\section*{The micromask tail when floor sites are not independent}

\subsection*{The result to be examined}

Divide the floor of a silicon trench etched in SF$_6$--C$_4$F$_8$ into sites, $N_s$ per unit area. Site $i$ carries $n_i=0,1,2,\dots$ layers of fluorocarbon passivant. It gains a layer at rate $p$ and, if covered, loses its top layer at rate $r$. Assume that these events form a Markov process, that $p$ and $r$ are uniform and constant, and that the floor is in its stationary state. Write $\rho=p/r$. Each site with at least $m\ge1$ layers counts as one micromask, whatever its neighbours carry. The micromask density is then $N_sP_m$, where $P_m$ is the probability that $n_i\ge m$.

For independent sites, let $w_n$ be the probability of $n$ layers. The flow from $n-1$ to $n$ balances the reverse flow, so for $\rho<1$
\begin{equation}\label{eq:geo}
p\,w_{n-1}=r\,w_n,\qquad w_n=(1-\rho)\rho^n,\qquad P_m=\rho^m .
\end{equation}
The mean thickness $\rho/(1-\rho)$ diverges at $p=r$. Call the ratio at which the stationary state is lost the mean threshold $\rho_*$; it defines the mean onset of black silicon in this model. A chosen density $N_c<N_s$ appears below $\rho_*=1$, at
\begin{equation}\label{eq:rho0}
\rho_0=\left(\frac{N_c}{N_s}\right)^{1/m}.
\end{equation}

\paragraph{Predict.} Where did independence enter: in multiplying $P_m$ by $N_s$, or in the balance of flows?

\paragraph{Answer.} In the balance. Expected counts add whether or not sites are correlated, so the density remains $N_sP_m$. But Eq.~\eqref{eq:geo} uses one removal rate regardless of the surrounding sites. If a fluorocarbon patch holds its layers in place, that rate depends on the neighbours.

\subsection*{Letting patches hold together}

Assume a finite square lattice with periodic boundaries, so that each site has $z=4$ neighbours. The top layer of site $i$ makes a lateral contact with each neighbour $j$ for which $n_j\ge n_i$. Let $c_i$ count these contacts. Keep the gain rate $p$, and assume that each contact multiplies the removal rate by $e^{-J}$, with a dimensionless coupling $J\ge0$:
\begin{equation}\label{eq:rate}
r_i=r\,e^{-Jc_i}.
\end{equation}
Independence is the case $J=0$.

\paragraph{Predict.} How many contacts, counted over all layers, do two adjacent columns share? Use that count to guess the stationary weight of a whole floor.

\paragraph{Answer.} They share $\min(n_i,n_j)$ contacts. Summing over neighbouring pairs $\langle ij\rangle$, each taken once, try
\begin{equation}\label{eq:weight}
W=\rho^{\sum_i n_i}\,e^{JB},\qquad B=\sum_{\langle ij\rangle}\min(n_i,n_j).
\end{equation}
Adding a layer to site $i$ raises $B$ by the number $c_i$ of contacts that the new layer makes, and so multiplies $W$ by $\rho e^{Jc_i}$. Hence $pW_{\mathrm{before}}=r_iW_{\mathrm{after}}$. Every transition obeys detailed balance, and $W$, once normalised, is the stationary distribution.

\subsection*{The mean threshold}

\paragraph{Predict.} A complete layer has $z$ contacts at each site. Does the threshold move to $e^{-zJ}$?

\paragraph{Answer.} No: each contact is shared by two sites. Insert $\min(a,b)=(a+b-|a-b|)/2$ into Eq.~\eqref{eq:weight}:
\begin{equation}\label{eq:flat}
W=\left(\rho\,e^{zJ/2}\right)^{\sum_i n_i}
\exp\Bigl(-\frac{J}{2}\sum_{\langle ij\rangle}|n_i-n_j|\Bigr).
\end{equation}
The last factor is at most 1. For $\rho e^{zJ/2}<1$, the sum of $W$ over all floors is therefore bounded by a product of convergent geometric series. For $\rho e^{zJ/2}\ge1$, the flat films alone make it diverge. An irreducible Markov chain with bounded rates and a stationary distribution has a unique invariant weight up to scale, so this divergence rules out a stationary state. Thus, for any $J\ge0$,
\begin{equation}\label{eq:star}
\rho_*=e^{-zJ/2}.
\end{equation}

\subsection*{The first correction to the tail}

Fix $\rho<1$ and take $J$ small enough that $\rho<\rho_*$. Let $\theta_{ik}$ equal 1 when $n_i\ge k$ and 0 otherwise. Write $\langle\cdots\rangle_0$ for an average over independent sites, so that $\langle\theta_{ik}\rangle_0=\rho^k$. Expanding in $J$ gives
\begin{equation}\label{eq:expand}
P_m=\frac{\langle\theta_{im}e^{JB}\rangle_0}{\langle e^{JB}\rangle_0}
=\rho^m+J\bigl[\langle\theta_{im}B\rangle_0-\langle\theta_{im}\rangle_0\langle B\rangle_0\bigr]+O(J^2).
\end{equation}

\paragraph{Predict.} Which pairs in $B$ survive in the bracket? If every layer of a column had $z$ contacts, $\rho^m$ would become $(\rho e^{zJ})^m$, a relative correction of $zJm$ at first order. Will the actual correction also grow in proportion to $m$?

\paragraph{Answer.} The bracket is a covariance. A pair that does not contain site $i$ is independent of $\theta_{im}$ at $J=0$ and drops out. The remaining $z$ pairs each contribute the same amount $C$. To find it, use
\begin{equation}
\min(n_i,n_j)=\sum_{k=1}^{\infty}\theta_{ik}\theta_{jk},\qquad
\theta_{im}\theta_{ik}=\theta_{i,\max(m,k)} .
\end{equation}
Averaging, and splitting the first sum at $k=m$, gives
\begin{equation}\label{eq:cov}
\begin{aligned}
C&=\sum_{k=1}^{\infty}\rho^k\left(\rho^{\max(m,k)}-\rho^{m+k}\right)\\
&=\rho^m\left[\frac{\rho(1-\rho^m)}{1-\rho}+\frac{\rho^{m+2}}{1-\rho^2}-\frac{\rho^2}{1-\rho^2}\right].
\end{aligned}
\end{equation}
Over the common denominator $1-\rho^2$, the numerator is $(1-\rho^m)[\rho(1+\rho)-\rho^2]$. The corrected tail is
\begin{equation}\label{eq:tail}
P_m=\rho^m\left[1+zJ\,g(\rho)+O(J^2)\right],\qquad
g(\rho)=\frac{\rho(1-\rho^m)}{1-\rho^2}.
\end{equation}
At fixed $\rho$, the coefficient $g$ stays below $\rho/(1-\rho^2)$ however large $m$ becomes. The factor $\rho^k$ in Eq.~\eqref{eq:cov} shows why: it is the chance that a given neighbour reaches layer $k$, so the upper layers of a tall column find geometrically less support.

\subsection*{The shifted onset}

\paragraph{Predict.} Cohesion lowers both the mean threshold and the ratio $\rho_c$ at which the density $N_c$ appears. Does the gap between them widen or narrow?

\paragraph{Answer.} Set $P_m=N_c/N_s=\rho_0^m$ in Eq.~\eqref{eq:tail} and take logarithms. Since $g$ already multiplies $J$, it can be evaluated at $\rho_0$. With $g_0=g(\rho_0)$,
\begin{equation}\label{eq:onset}
\ln\rho_c=\ln\rho_0-\frac{zJg_0}{m}+O(J^2).
\end{equation}
Define the gap as $\Delta=\ln(\rho_*/\rho_c)$. Equations~\eqref{eq:star} and~\eqref{eq:onset} give
\begin{equation}\label{eq:gap}
\Delta=-\ln\rho_0-zJ\left(\frac12-\frac{g_0}{m}\right)+O(J^2).
\end{equation}
The sign of the correction follows from
\begin{equation}\label{eq:bound}
\frac{g_0}{m}=\frac{\rho_0}{1+\rho_0}\cdot\frac1m\sum_{k=0}^{m-1}\rho_0^k<\frac12 ,
\end{equation}
because the first factor is below $1/2$ and the second is at most 1. At first order, the gap narrows for every $m$ and every $N_c<N_s$. These expansions hold for a stationary, uniform floor with the removal law of Eq.~\eqref{eq:rate}, as $J\to0$ at fixed $m$ and $N_c/N_s$.

\subsection*{Size on a model SF$_6$--C$_4$F$_8$ floor}

Assume $N_s=10^{14}\,\mathrm{cm^{-2}}$, a masking thickness of $m=10$ layers and a coupling $J=0.05$, for which each contact slows removal by 4.9\,\%. Choose $N_c=10^{8}\,\mathrm{cm^{-2}}$ as the criterion. The numbers below belong to this model of fluorocarbon patches.

Independent sites give $\rho_0=0.2512$, so $g_0=0.268$. To first order, cohesion raises the micromask density at $\rho_0$ by 5.4\,\% and lowers the onset ratio by 0.54\,\%, to $\rho_c=0.2498$. The mean threshold falls from 1 to $\rho_*=0.905$, a logarithmic shift 19 times that of the onset. The gap narrows from 1.38 to 1.29.

The table repeats the first-order calculation for two further assumed masking thicknesses.

\begin{center}
\begin{tabular}{cccc}
\hline
$m$ & $\rho_0$ & density rise $zJg_0$ (\%) & onset drop $zJg_0/m$ (\%)\\
\hline
5 & 0.0631 & 1.3 & 0.25\\
10 & 0.251 & 5.4 & 0.54\\
20 & 0.501 & 13 & 0.67\\
\hline
\end{tabular}
\end{center}

The density rise grows down the table because $\rho_0$ grows, which makes the neighbours thicker. The onset drop stays below 1\,\% in all three rows.

\paragraph{Predict.} Could you absorb the cohesion into an effective removal rate $re^{-zJ/2}$, chosen to reproduce the mean threshold, and keep the independent-site formula?

\paragraph{Answer.} That choice gives the tail $(\rho/\rho_*)^m=\rho^m e^{zJm/2}$. Its first-order correction is $zJm/2$, which exceeds $zJg_0$ by Eq.~\eqref{eq:bound}. For $m=10$ it multiplies the density at $\rho_0$ by 2.72, whereas Eq.~\eqref{eq:tail} gives the first-order factor 1.05. A single effective removal rate therefore cannot reproduce both the mean threshold and the micromask tail.

The plot below compares the two first-order corrections to $P_m$ as functions of $m$, drawn as a continuous variable, for $z=4$ and $J=0.05$. With $\rho$ held fixed at each of the table's ratios, 0.0631, 0.251 and 0.501, the correction $zJg$ levels off within a few layers towards $zJ\rho/(1-\rho^2)$. The effective-rate correction $zJm/2$ is the same for every $\rho$, lies above all three curves already at $m=1$, and keeps growing in proportion to $m$.

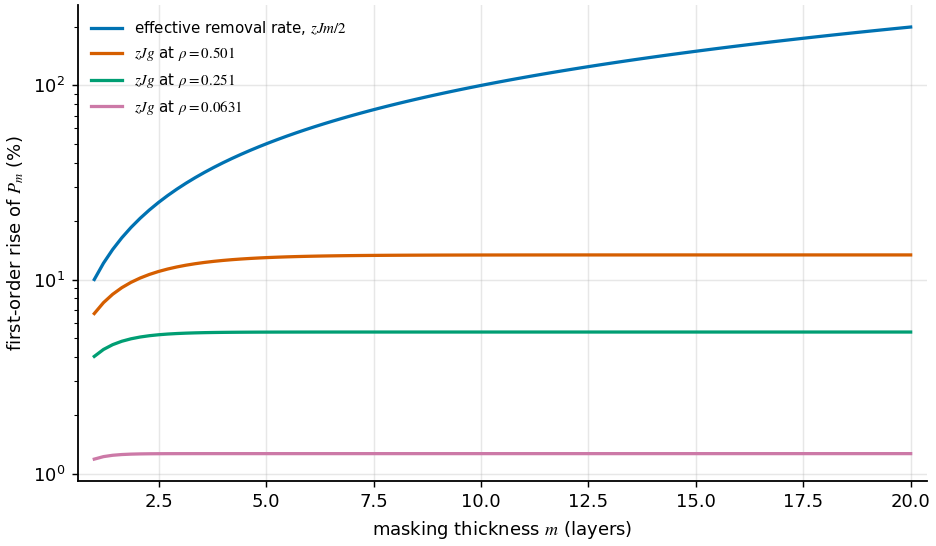

